# Li(2p) + Ca: model parameters from six adiabatic levels

## Problem

A Li atom in its 2p state ($L=1$, $s=1/2$) lies at a fixed distance $R$ from a Ca atom in a $^1S$ state of even parity. The model is restricted to the six 2p states and leaves out nuclear spin and radial motion:

$$H=V+a\,\mathbf L\cdot\mathbf s+B\,\boldsymbol\ell^2,\qquad B=\frac{\hbar^2}{2hc\,\mu R^2}.$$

Energies are wavenumbers and angular momenta are in units of $\hbar$. The nuclei have orbital angular momentum $\boldsymbol\ell$, and $\mathbf j=\mathbf L+\mathbf s$, $\mathbf J=\mathbf j+\boldsymbol\ell$. The projections of $\mathbf L$, $\mathbf s$ and $\mathbf j$ on the internuclear axis are $\Lambda$, $m_s$ and $\Omega$. The interaction $V$ is independent of spin and diagonal in $\Lambda$, equal to $V_\Sigma$ for $\Lambda=0$ and $V_\Pi$ for $\Lambda=\pm1$. The reduced mass $\mu$ follows from the masses 7.016 amu and 39.963 amu, taken as free of error.

The following eigenvalues, all at one unknown $R$, are made for the exercise. Each has an independent standard uncertainty $\sigma$ = 0.001 cm⁻¹, rounding included.

| Calculation | Level | Energy (cm⁻¹) |
|---|---|---|
| rotation omitted, $\Omega=1/2$ | $E_-$ | −0.546 |
| rotation omitted, $\Omega=1/2$ | $E_+$ | −0.222 |
| rotation omitted, $\Omega=3/2$ | $E_{3/2}$ | −0.130 |
| $J=13/2$, odd parity | $W_1$ | −0.252 |
| $J=13/2$, odd parity | $W_2$ | 0.130 |
| $J=13/2$, odd parity | $W_3$ | 0.293 |

Construct $H$ in Hund's cases (a), (c) and (e). Infer $V_\Sigma$, $V_\Pi$, $a$ and $R$ with their uncertainties, and decide whether the solution is unique.

## Solution

### 1. From case (a) to case (c)

Take the case (a) states $|\Lambda,m_s\rangle$ in the order $|0,\tfrac12\rangle$, $|1,-\tfrac12\rangle$, $|1,\tfrac12\rangle$, with Condon–Shortley phases. Since $\mathbf L\cdot\mathbf s=L_zs_z+\tfrac12(L_+s_-+L_-s_+)$, the Hamiltonian without rotation is

$$H_a=\begin{pmatrix}V_\Sigma&a/\sqrt2&0\\ a/\sqrt2&V_\Pi-a/2&0\\0&0&V_\Pi+a/2\end{pmatrix}.$$

Order the case (c) states $|j,\Omega\rangle$ as $|\tfrac12,\tfrac12\rangle$, $|\tfrac32,\tfrac12\rangle$, $|\tfrac32,\tfrac32\rangle$. Their Clebsch–Gordan coefficients $\langle1\Lambda\,\tfrac12m_s|j\Omega\rangle$ form the columns of

$$C=\begin{pmatrix}-\sqrt{1/3}&\sqrt{2/3}&0\\ \sqrt{2/3}&\sqrt{1/3}&0\\0&0&1\end{pmatrix}.$$

With $\Delta=V_\Sigma-V_\Pi$, the product $H_c=C^TH_aC$ is

$$H_c=\begin{pmatrix}\dfrac{V_\Sigma+2V_\Pi}{3}-a&-\dfrac{\sqrt2}{3}\Delta&0\\ -\dfrac{\sqrt2}{3}\Delta&\dfrac{2V_\Sigma+V_\Pi}{3}+\dfrac a2&0\\0&0&V_\Pi+\dfrac a2\end{pmatrix}.\tag{1}$$

Coupling $\mathbf s$ before $\mathbf L$ would reverse the sign of the $j=1/2$ state, and hence of the off-diagonal element, without changing the eigenvalues.

### 2. From case (c) to case (e)

The case (e) states are coupled in the space-fixed frame:

$$|j\ell JM\rangle=\sum_{m,m_\ell}\langle jm\,\ell m_\ell|JM\rangle\,|jm\rangle\,Y_{\ell m_\ell}(\theta,\phi).$$

Let $D(\phi,\theta,0)$ describe the active rotation that carries the space-fixed $z$ axis into the internuclear axis. Then $|jm\rangle=\sum_\Omega D^{j*}_{m\Omega}|j,\Omega\rangle$ and $Y_{\ell m_\ell}=\sqrt{(2\ell+1)/4\pi}\,D^{\ell*}_{m_\ell0}$. The Clebsch–Gordan series gives

$$\sum_{m,m_\ell}\langle jm\,\ell m_\ell|JM\rangle D^{j*}_{m\Omega}D^{\ell*}_{m_\ell0}=\langle j\Omega\,\ell0|J\Omega\rangle D^{J*}_{M\Omega}.$$

The normalised rotating case (c) states are $\sqrt{(2J+1)/4\pi}\,D^{J*}_{M\Omega}|j,\Omega\rangle$, so at fixed $J$ and $M$ the overlap is

$$\langle j\Omega|j\ell\rangle=\sqrt{\frac{2\ell+1}{2J+1}}\,\langle j\Omega\,\ell0|J\Omega\rangle.\tag{2}$$

Reversing $\Omega$ multiplies (2) by $\epsilon=(-1)^{j+\ell-J}$. The states of definite parity $(-1)^{1+\ell}$ are therefore $(|j,\Omega\rangle+\epsilon|j,-\Omega\rangle)/\sqrt2$, rotational factors understood, and their overlaps are $\sqrt2$ times (2). The coupling in (1) changes sign for $\Omega=-1/2$, and $\epsilon$ is opposite for the two values of $j$, so (1) holds unchanged for these combinations.

For $J=13/2$ and odd parity, $\ell$ is even, and the triangle rule leaves $(j,\ell)=(\tfrac12,6),(\tfrac32,6),(\tfrac32,8)$. With these as columns, the transformation and the full Hamiltonian are

$$U=\begin{pmatrix}1&0&0\\0&1/\sqrt5&-2/\sqrt5\\0&2/\sqrt5&1/\sqrt5\end{pmatrix},\qquad H_e=U^TH_cU+B\,\mathrm{diag}(42,42,72).\tag{3}$$

Transformed back to case (c), this reads

$$UH_eU^T=H_c+42B\,\mathbf 1+BK,\qquad K=\begin{pmatrix}0&0&0\\0&24&-12\\0&-12&6\end{pmatrix}.\tag{4}$$

### 3. The levels without rotation give two solutions

Put $x_\pm=E_\pm-E_{3/2}$. The trace and determinant of the $\Omega=1/2$ block of $H_c-E_{3/2}\mathbf 1$ give

$$u\equiv x_++x_-=\Delta-\tfrac32a,\qquad x_+x_-=-a\Delta.$$

The combination $q=\Delta+\tfrac32a$ then obeys $q^2=u^2-6x_+x_-$, and

$$a=\frac{q-u}{3},\quad \Delta=\frac{q+u}{2},\quad V_\Pi=E_{3/2}-\frac{q-u}{6},\quad V_\Sigma=E_{3/2}+\frac{q+2u}{3}.\tag{5}$$

The sign of $q$ is undetermined: reversing it exchanges $\Delta$ and $-\tfrac32a$. The data give $u$ = -0.508 cm⁻¹ and two branches, in cm⁻¹:

| Branch | $q$ | $V_\Sigma$ | $V_\Pi$ | $a$ | $\Delta$ |
|---|---|---|---|---|---|
| I | 0.1686 | -0.4125 | -0.2428 | 0.2255 | -0.1697 |
| II | -0.1686 | -0.5249 | -0.1866 | 0.1131 | -0.3383 |

Both reproduce the three levels. Both have $a>0$, so the order of the atomic fine-structure levels cannot decide between them.

### 4. The rotating levels give $B$ and a second value of $\Delta$

Since $\operatorname{Tr}K=30$, the trace of (4) gives, on either branch,

$$B=\frac{W_1+W_2+W_3-E_+-E_--E_{3/2}}{156}.\tag{6}$$

The numbers $y_i=W_i-E_{3/2}-42B$ are the eigenvalues of $H_c-E_{3/2}\mathbf 1+BK$. Square this matrix and use $\operatorname{Tr}[(H_c-E_{3/2}\mathbf 1)K]=16\Delta$ and $\operatorname{Tr}K^2=900$:

$$\sum_iy_i^2=x_+^2+x_-^2+32B\Delta+900B^2.\tag{7}$$

This equation is linear in $\Delta$. Its single solution is $\Delta_r$ = -0.1678 cm⁻¹.

The two branches share the levels $E_-$, $E_+$ and $E_{3/2}$ at $B=0$, but rotation separates them. The curves are the eigenvalues of (4) for $J=13/2$ and odd parity, less the common shift $42B$, with $V_\Sigma$, $V_\Pi$ and $a$ held at the values of each branch. The three given levels, placed at $B$ = 0.006853 cm⁻¹ from (6), fall on the curves of branch I.

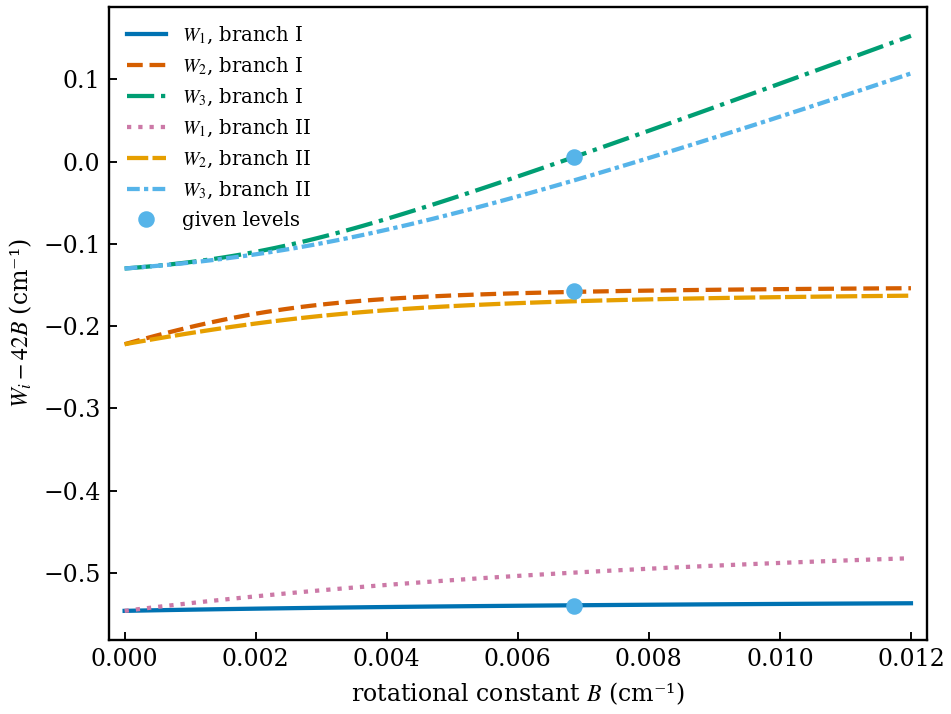

### 5. Propagation of errors

To first order in the errors, a function $f$ of the independent data has variance $\sigma_f^2=\sigma^2|\nabla f|^2$. With respect to $(E_+,E_-,E_{3/2})$,

$$\nabla u=(1,1,-2),\qquad \nabla q=\frac{(x_+-2x_-,\;x_--2x_+,\;u)}{q}.$$

With $k=u/q$, the scalar products are $|\nabla u|^2=6$, $\nabla u\cdot\nabla q=-3k$ and $|\nabla q|^2=3(1+k^2)$. Applying them to (5), with $\nabla E_{3/2}=(0,0,1)$, gives

$$\frac{\sigma_a^2}{\sigma^2}=\frac{k^2+2k+3}{3},\qquad \frac{\sigma_{V_\Pi}^2}{\sigma^2}=\frac{k^2-2k+7}{12},\qquad \frac{\sigma_{V_\Sigma}^2}{\sigma^2}=\frac{k^2-2k+4}{3}.\tag{8}$$

At fixed $u\ne0$ these variances diverge as $q\to0$, where the branches merge. The linearisation presupposes $\sigma_q\ll|q|$; here $\sigma_q/|q|$ = 0.033. On branch I, $k$ = −3.01, and the errors of $a$, $V_\Pi$ and $V_\Sigma$ are 1.42, 1.36 and 2.52 times $\sigma$. The mean interaction $(V_\Sigma+2V_\Pi)/3$ is one third of the trace of (1), so its error is $\sigma/\sqrt3$ for any $k$.

From (6) and $R\propto B^{-1/2}$,

$$\sigma_B=\frac{\sqrt6\,\sigma}{156},\qquad \frac{\sigma_R}{R}=\frac{\sigma_B}{2B}.$$

For $\Delta_r$, differentiate (7), eliminate $dB$ by (6) and use $\sum_iy_i=u+30B$:

$$32B\,d\Delta_r=\sum_i(2y_i-\eta)\,dW_i+\sum_\pm(\eta-2x_\pm)\,dE_\pm+(\eta-60B)\,dE_{3/2},$$

$$\eta=\frac{84\sum_iy_i+1800B+32\Delta_r}{156}.$$

Adding the six contributions in quadrature gives an uncertainty of 0.0055 cm⁻¹ for $\Delta_r$.

### 6. Choice of branch and result

The values $\Delta_r$ and $\Delta$ share three data, so the error of their difference follows from the difference of their gradients, $\nabla\Delta_r-\tfrac12(\nabla q+\nabla u)$. Here $\nabla q$ and $\nabla u$ have zero components along the $W_i$. The table compares the two values and lists the eigenvalues of (3) for each branch, all in cm⁻¹.

| Branch | $\Delta_r-\Delta$ | $W_1$ | $W_2$ | $W_3$ |
|---|---|---|---|---|
| I | 0.0019 ± 0.0056 | -0.2514 | 0.1294 | 0.2931 |
| II | 0.1705 ± 0.0055 | -0.2118 | 0.1180 | 0.2648 |

Branch II misses $\Delta_r$ by 31 standard deviations and is rejected. Branch I agrees within 0.3 standard deviation and reproduces each $W_i$ within $\sigma$. The six levels thus select one solution. From (5), (6) and (8), the parameters of the model are:

- $V_\Sigma$ = (-0.4125 ± 0.0025) cm⁻¹
- $V_\Pi$ = (-0.2428 ± 0.0014) cm⁻¹
- $a$ = (0.2255 ± 0.0014) cm⁻¹
- $B$ = (0.006853 ± 0.000016) cm⁻¹
- $R$ = (20.303 ± 0.023) Å